# Appendix A. The acceleration pressure drop and the Ledinegg threshold of a uniformly heated channel

## A.1 Premises and stability criterion

A straight horizontal channel of length $L$, constant flow area $A$ and hydraulic diameter $D$ carries a coolant from an inlet plenum to an outlet plenum. The mass flow is $\dot m$, the mass flux is $G=\dot m/A$, and $z$ is the distance from the channel entrance. The pressure drop $\Delta p$ is the pressure of the inlet plenum minus that of the outlet plenum. The following premises hold throughout.

1. The flow is steady, one-dimensional and homogeneous: liquid and vapour share one velocity and are in thermal equilibrium.
2. The total power $Q$ is spread uniformly along the channel and does not depend on $\dot m$. Kinetic energy is left out of the energy balance.
3. The specific volumes $v_l$ and $v_v>v_l$ of liquid and vapour, the latent heat $h_{fg}$ and the enthalpy of the saturated liquid are constants. The liquid enters with an enthalpy that lies a fixed amount $\Delta h_{\rm sub}>0$ below saturation.
4. Wall friction produces the pressure gradient $-fG^2v/(2D)$, where $v$ is the local specific volume. The Darcy friction factor $f$ is one constant for the liquid and the mixture.
5. An inlet orifice passes liquid and lowers the pressure between the inlet plenum and the channel entrance by $\zeta G^2v_l/2$, with a constant $\zeta\ge 0$. The outlet plenum has the pressure of the channel exit.
6. The vapour quality at the exit does not exceed 1.

The assumption under examination is a seventh: *the pressure drop along the channel is due to wall friction alone.*

Stability is defined by a lumped model in which a supply holds the pressure difference $\Delta p_s$ between the plenums fixed, the channel responds with its steady curve $\Delta p(\dot m)$, and the flow has a constant inertance $M>0$:

$$
M\,\frac{d\dot m}{dt}=\Delta p_s-\Delta p(\dot m). \tag{A1}
$$

A small departure from a steady state varies as $\exp[-(t/M)\,d\Delta p/d\dot m]$. It grows where the pressure–flow curve has a negative slope, which is the Ledinegg instability. The threshold is the boundary between the parameters for which the curve has such a falling branch and those for which it has none.

## A.2 Where the assumption enters

The energy balance fixes the specific volume along the channel without reference to the pressure. By premise 2 the enthalpy has risen by $Qs/\dot m$ at the position $s=z/L$. Define

$$
u=\frac{\dot m\,\Delta h_{\rm sub}}{Q},\qquad
J=\frac{\Delta h_{\rm sub}}{h_{fg}},\qquad
N=\frac{v_v-v_l}{v_l}\,\frac{\Delta h_{\rm sub}}{h_{fg}}. \tag{A2}
$$

The reduced flow $u$ is also the position at which the liquid reaches saturation, so the channel holds liquid throughout when $u\ge1$. For $u<1$ the quality beyond $s=u$ is $x=J(s/u-1)$, and the mixture rule $v=v_l+x(v_v-v_l)$ gives

$$
\frac{v}{v_l}=
\begin{cases}
1, & 0\le s\le u,\\[2pt]
1+N\left(\dfrac{s}{u}-1\right), & u\le s\le 1.
\end{cases} \tag{A3}
$$

The exit quality is $x_e=J(1-u)/u$, so premise 6 restricts the flow to $u\ge u_d=J/(1+J)$. We take $J<(1+\sqrt3)/2$, which is equivalent to $u_d<1/\sqrt3$.

Gravity has no component along a horizontal channel. The momentum flux of the homogeneous flow is $G^2v$, and $G$ is independent of $z$, so the momentum balance reads

$$
-\frac{dp}{dz}=\frac{fG^2v}{2D}+G^2\,\frac{dv}{dz}. \tag{A4}
$$

The last term is the pressure gradient that accelerates the fluid as it expands. The seventh assumption consists in deleting this term, and it enters at no other step. We keep the term and label it with a parameter.

Integration of (A4) over the channel, with the orifice loss added, gives

$$
\Delta p=\frac{\zeta G^2v_l}{2}+\frac{fL}{2D}\,G^2\int_0^1 v\,ds+G^2(v_e-v_l), \tag{A5}
$$

where $v_e$ is the specific volume at the exit. For $u\le1$, (A3) yields

$$
\int_0^1\frac{v}{v_l}\,ds=1+\frac{N(1-u)^2}{2u},\qquad
\frac{v_e-v_l}{v_l}=\frac{N(1-u)}{u}. \tag{A6}
$$

Write $G=uG_0$ with $G_0=Q/(A\,\Delta h_{\rm sub})$, and introduce

$$
p_0=\frac{fL}{2D}\,G_0^2v_l,\qquad
k=\frac{\zeta D}{fL},\qquad
a=\frac{2D}{fL}. \tag{A7}
$$

The scale $p_0$ is the friction loss of the channel at the flow for which the exit just reaches saturation. The number $k$ is the ratio of the orifice loss to the all-liquid channel loss at the same flow, and we abbreviate $K=1+k$. The reduced pressure drop $P=\Delta p/p_0$ is then

$$
P(u)=Ku^2+\frac N2\,u(1-u)^2+aN\,u(1-u),\qquad u_d\le u\le1, \tag{A8}
$$

and $P=Ku^2$ for $u\ge1$. The three terms of (A8) are the all-liquid loss of orifice and channel, the extra friction due to boiling, and the acceleration pressure drop. The seventh assumption amounts to setting $a=0$ in (A8).

The ratio of the third term to the second is $2a/(1-u)$. It does not contain $N$, so at a given reduced flow a change of subcooling or of density ratio leaves the relative weight of the two terms unchanged.

The all-liquid branch rises, so a falling branch has to lie in $u<1$. There the slope can be written as

$$
\frac{dP}{du}=2u\,\bigl[K-N\,g(u,a)\bigr],\qquad
g(u,a)=1+a-\frac{3u}{4}-\frac{1+2a}{4u}. \tag{A9}
$$

The curve is therefore free of negative slope if and only if

$$
1+k\ \ge\ N\,\kappa(a),\qquad \kappa(a)=\max_{u_d\le u\le1}g(u,a). \tag{A10}
$$

The whole effect of the assumption on the threshold is contained in the difference between $\kappa(a)$ and $\kappa(0)$.

## A.3 The threshold with friction alone

For $a=0$ the function is $g=1-(3u+1/u)/4$. By the inequality of the arithmetic and geometric means, $3u+1/u\ge2\sqrt3$, with equality at

$$
u_0=\frac1{\sqrt3}.
$$

This point lies between $u_d$ and 1 by the condition on $J$. Hence $\kappa_0=\kappa(0)=1-\sqrt3/2$, which is 0.134, and an inlet loss removes the falling branch if and only if

$$
1+k\ \ge\ N\left(1-\frac{\sqrt3}{2}\right). \tag{A11}
$$

Without an orifice, $k=0$, the curve has a falling branch if and only if

$$
N>\frac1{\kappa_0}=4+2\sqrt3, \tag{A12}
$$

that is, for $N$ above 7.46. When (A11) holds as an equality, the curve has a horizontal point of inflection at $u_0$.

## A.4 The first correction

The function $g$ is linear in $a$:

$$
g(u,a)=g(u,0)+a\left(1-\frac1{2u}\right). \tag{A13}
$$

The added term is positive for $u>1/2$, where the acceleration pressure drop $aNu(1-u)$ falls with rising flow. Since $u_0>1/2$, acceleration steepens the descent at the very flow at which the falling branch first appears.

A small $a$ moves the maximum of $g$ by an amount of order $a$. Because $g(u,0)$ is stationary at $u_0$, this displacement changes the maximum value at order $a^2$. The first-order change is thus the added term of (A13) evaluated at $u_0$. There $1-1/(2u_0)=1-\sqrt3/2=\kappa_0$, so that

$$
g(u_0,a)=\kappa_0(1+a),\qquad \kappa(a)=\kappa_0(1+a)+O(a^2). \tag{A14}
$$

To first order in $a$ the condition (A11) becomes

$$
1+k\ \ge\ N\left(1-\frac{\sqrt3}{2}\right)\left(1+\frac{2D}{fL}\right), \tag{A15}
$$

and the threshold (A12) of a channel without an orifice drops to $(4+2\sqrt3)(1-a)$. The relative correction has magnitude $a$ in both cases, and its sign is such that the friction-only result overstates the stability of the channel.

This correction differs from the share of acceleration in the pressure drop. At $u_0$ the ratio of the third term of (A8) to the second is $2a/(1-u_0)=(3+\sqrt3)\,a$, whereas the ratio of their slopes is $a$. The slopes decide the threshold, and the coefficient of $a$ in their ratio is smaller by the factor $3+\sqrt3$.

## A.5 The remainder beyond first order

The maximum in (A10) can be found in closed form, which fixes the error of (A15). The derivative

$$
\frac{\partial g}{\partial u}=-\frac34+\frac{1+2a}{4u^2}
$$

decreases with $u$ and vanishes at $u=\sqrt{(1+2a)/3}$. This zero lies between $u_0$ and 1 for $0\le a\le1$. For $a>1$ the function $g$ rises over the whole interval and is largest at $u=1$. The critical flow is therefore

$$
u_*=\min\left(1,\ \sqrt{\frac{1+2a}{3}}\right), \tag{A16}
$$

and substitution in (A9) gives

$$
\kappa(a)=
\begin{cases}
1+a-\tfrac12\sqrt{3(1+2a)}, & 0\le a\le1,\\[4pt]
a/2, & a\ge1.
\end{cases} \tag{A17}
$$

The two expressions agree at $a=1$ in value and in slope. On both ranges $d\kappa/da=1-1/(2u_*)$, which is positive, so the required value of $1+k$ grows monotonically with $a$.

The second range reflects a corner of the curve at the onset of boiling. As $u$ approaches 1 from below, the extra friction in (A8) vanishes as $(1-u)^2$ and the acceleration term as $1-u$. The slope of $P$ is consequently $2(1+k)-aN$ just below $u=1$ and $2(1+k)$ just above it. For $a\ge1$ the falling branch first appears at this corner.

For $0<a\le1$, subtracting the first-order value from (A17) leaves the remainder

$$
R(a)=\kappa(a)-\kappa_0(1+a)
=\frac{\sqrt3}{2}\left(1+a-\sqrt{1+2a}\right)
=\frac{\sqrt3}{2}\,\frac{a^2}{1+a+\sqrt{1+2a}}. \tag{A18}
$$

The last denominator exceeds its value at $a=0$, so $0<R<\sqrt3\,a^2/4$, and

$$
\kappa_0(1+a)\ <\ \kappa(a)\ <\ \kappa_0(1+a)+\frac{\sqrt3}{4}\,a^2. \tag{A19}
$$

The upper bound is the Taylor expansion of $\kappa$ through second order. In this range of $a$, the first-order condition (A15) is thus necessary but not sufficient for the absence of a falling branch, and the second-order condition is sufficient.

With $w=\sqrt{1+2a}$ one has $a=(w^2-1)/2$ and $1+a-w=(w-1)^2/2$. The ratio of the remainder to the first correction is then

$$
r=\frac{R}{\kappa_0a}=(3+2\sqrt3)\,\frac{w-1}{w+1}, \tag{A20}
$$

which increases with $a$. It stays below one tenth for $a$ below 0.0319, that is, for $fL/D$ above 62.7. It reaches 1 at $w=(1+\sqrt3)/2$, or $a=\sqrt3/4$, where the remainder is as large as the first correction itself.

## A.6 Consequences for the orifice

The ratio $k$ is measured against the channel friction, whereas $\zeta$ describes the orifice by itself. With $\Lambda=fL/D=2/a$, the smallest orifice coefficients allowed by (A11) and by (A10) are

$$
\zeta_0=\Lambda\,(N\kappa_0-1),\qquad \zeta_c=\Lambda\,\bigl[N\kappa(a)-1\bigr]. \tag{A21}
$$

A negative value means that the corresponding criterion is met without an orifice. For $a\le1$, (A18) and (A20) turn the difference into

$$
\zeta_c-\zeta_0=(2-\sqrt3)\,N\,(1+r). \tag{A22}
$$

The first correction to the orifice coefficient is $(2-\sqrt3)N$, independent of length, diameter and friction factor. As the channel is lengthened, $r$ tends to zero and the difference tends to this constant. For $a\ge1$, (A17) gives $\zeta_c=N-\Lambda$. In the limit of vanishing friction $\zeta_0$ tends to zero while $\zeta_c$ tends to $N$.

An orifice that fails (A10) leaves a band of flows with negative slope. By (A9) the slope vanishes at the roots of $3u^2-4bu+1+2a=0$, where $b=1+a-K/N$:

$$
u_\pm=\frac{2b\pm\sqrt{4b^2-3(1+2a)}}{3}. \tag{A23}
$$

The falling branch is the part of the interval $u_-<u<u_+$ that lies between $u_d$ and 1. It extends to the onset of boiling when $K<aN/2$. For an orifice sized by the friction-only rule, $K=N\kappa_0$, this happens when $a>2-\sqrt3$.

For an orifice sized by the first-order rule, $K=N\kappa_0(1+a)$, equation (A14) shows that $u_0$ is one root. The product of the roots is $(1+2a)/3$, so the other is $(1+2a)u_0$. The first-order orifice thus leaves a falling branch that begins at $u_0$ and has a width of at most $2au_0$.

## A.7 Size of the correction for a coolant subcooled by 30 K

Consider a model dielectric coolant with the following assumed properties: liquid density $1/v_l$ of 1600 kg/m³, vapour density $1/v_v$ of 15 kg/m³, liquid specific heat $c_p$ of 1100 J/(kg K) and latent heat of 90 kJ/kg. It flows through parallel channels of square section, each with its own inlet orifice, between plenums held at a fixed pressure difference. Each channel has an assumed side $D$ of 0.2 mm, an assumed length of 20 mm, an assumed friction factor of 0.05 and an assumed heat load of 1 W. All numbers below belong to this model.

A subcooling $\Delta T$ of 30 K gives $\Delta h_{\rm sub}=c_p\Delta T$ = 33 kJ/kg, $J$ = 0.367 and $N$ = 38.7. The exit quality reaches 1 at $u_d$ = 0.268, which is below $u_0$ as required. The scales are $G_0$ = 758 kg/(m² s) and $p_0$ = 0.897 kPa. The channel has $\Lambda$ = 5, so the acceleration parameter is $a$ = 0.400.

Since $N$ exceeds $4+2\sqrt3$, the channel needs an orifice even by the friction-only criterion. The successive estimates of the smallest sufficient orifice are as follows.

| Treatment | Value used for $\kappa$ | $k$ | $\zeta$ |
|---|---|---|---|
| Friction alone, (A11) | 0.134 | 4.19 | 21.0 |
| First order, (A15) | 0.188 | 6.27 | 31.3 |
| Second order, upper bound in (A19) | 0.257 | 8.95 | 44.8 |
| Closed form, (A17) | 0.238 | 8.23 | 41.1 |

The first correction raises the required $1+k$ by 40 % and adds 10.4 to $\zeta$. The remainder is 0.943 times the first correction, so the full increase of $1+k$ is 77.7 %. At a given flow the sufficient orifice takes 1.96 times the pressure drop of the orifice sized on friction alone. The critical flow moves from $u_0$ = 0.577 to $u_*$ = 0.775, and the exit quality at that flow falls from 0.268 to 0.107.

Because $N$ is proportional to the subcooling, (A10) also gives the largest subcooling that a channel without an orifice tolerates. With friction alone it is 5.78 K. With acceleration the critical $N$ is $1/\kappa$ = 4.20, and the largest subcooling is 3.25 K.

The next table lists the pressure drop $p_0P$ from (A8) for the orifice $\zeta_0$, without and with the acceleration term, and for the orifice $\zeta_c$ with that term.

| $u$ | $x_e$ | $\zeta_0$, friction alone (kPa) | $\zeta_0$, with acceleration (kPa) | $\zeta_c$, with acceleration (kPa) |
|---|---|---|---|---|
| 0.3 | 0.86 | 2.97 | 5.89 | 6.22 |
| 0.5 | 0.37 | 3.34 | 6.81 | 7.71 |
| 0.7 | 0.16 | 3.38 | 6.29 | 8.07 |
| 0.9 | 0.04 | 3.93 | 5.18 | 8.11 |
| 1 | 0 | 4.65 | 4.65 | 8.27 |

With the orifice $\zeta_0$ the friction-only curve rises throughout, but the curve with acceleration does not. Here $a>2-\sqrt3$, so its falling branch runs from $u_-$ = 0.509 all the way to $u=1$. Along this branch the pressure drop decreases from 6.81 kPa to 4.65 kPa.

At the lower end of the admitted range, $u=u_d$, the same curve has the value 5.56 kPa, which exceeds its value at $u=1$. The onset of boiling is therefore the lowest point of the curve over all $u\ge u_d$. If the supply pressure difference is set below 4.65 kPa, the right side of (A1) is negative over that whole range, and the flow decreases until the exit quality reaches 1. The friction-only curve would instead predict a steady boiling state for every supply pressure difference between 2.83 and 4.65 kPa. With the orifice $\zeta_c$ and acceleration included, the curve is monotonic, and each supply pressure difference between 5.82 and 8.27 kPa has a single steady boiling state.

The pressure drop $\Delta p=p_0P$ is plotted against the reduced flow $u$ for these three cases, with $N$ = 38.7, $a$ = 0.400 where acceleration is included, and the orifices $\zeta_0$ = 21.0 and $\zeta_c$ = 41.1. The friction-only curve levels off at $u_0$ and the curve for $\zeta_c$ at $u_*$, but neither falls. With $\zeta_0$ and acceleration, the curve passes through a maximum at $u_-$ = 0.509 and descends to a corner at the onset of boiling, where it joins the friction-only curve on the all-liquid branch.

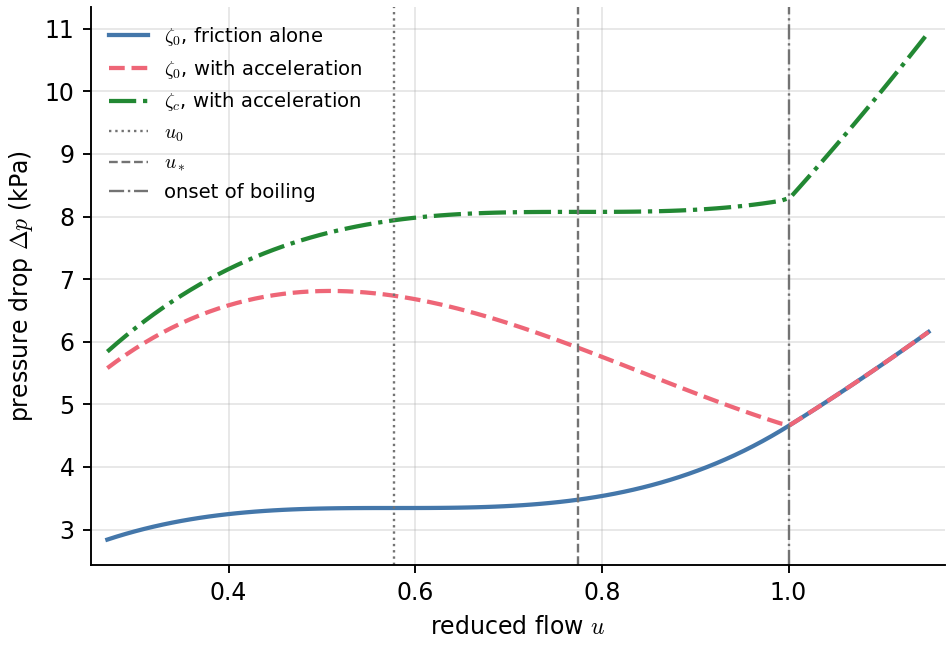

The threshold (A10) does not contain $Q$, so at fixed coolant, subcooling, diameter and friction factor the size of the correction is set by the length. The last table repeats the calculation for four further assumed lengths.

| $L$ (mm) | $a$ | First-order factor $1+a$ | Full factor $\kappa/\kappa_0$ | $\zeta_0$ | $\zeta_c$ |
|---|---|---|---|---|---|
| 5 | 1.60 | 2.60 | 5.97 | 5.24 | 37.5 |
| 10 | 0.800 | 1.80 | 3.01 | 10.5 | 36.6 |
| 20 | 0.400 | 1.40 | 1.78 | 21.0 | 41.1 |
| 50 | 0.160 | 1.16 | 1.23 | 52.4 | 67.4 |
| 200 | 0.0400 | 1.04 | 1.04 | 210 | 221 |

In the longest channel the full correction to $1+k$ is 4.50 %, of which the first order supplies 4 percentage points. The shortest channel has $a>1$, so its threshold is set at the onset of boiling by $\zeta_c=N-\Lambda$, and it needs an orifice coefficient 7.16 times the friction-only value.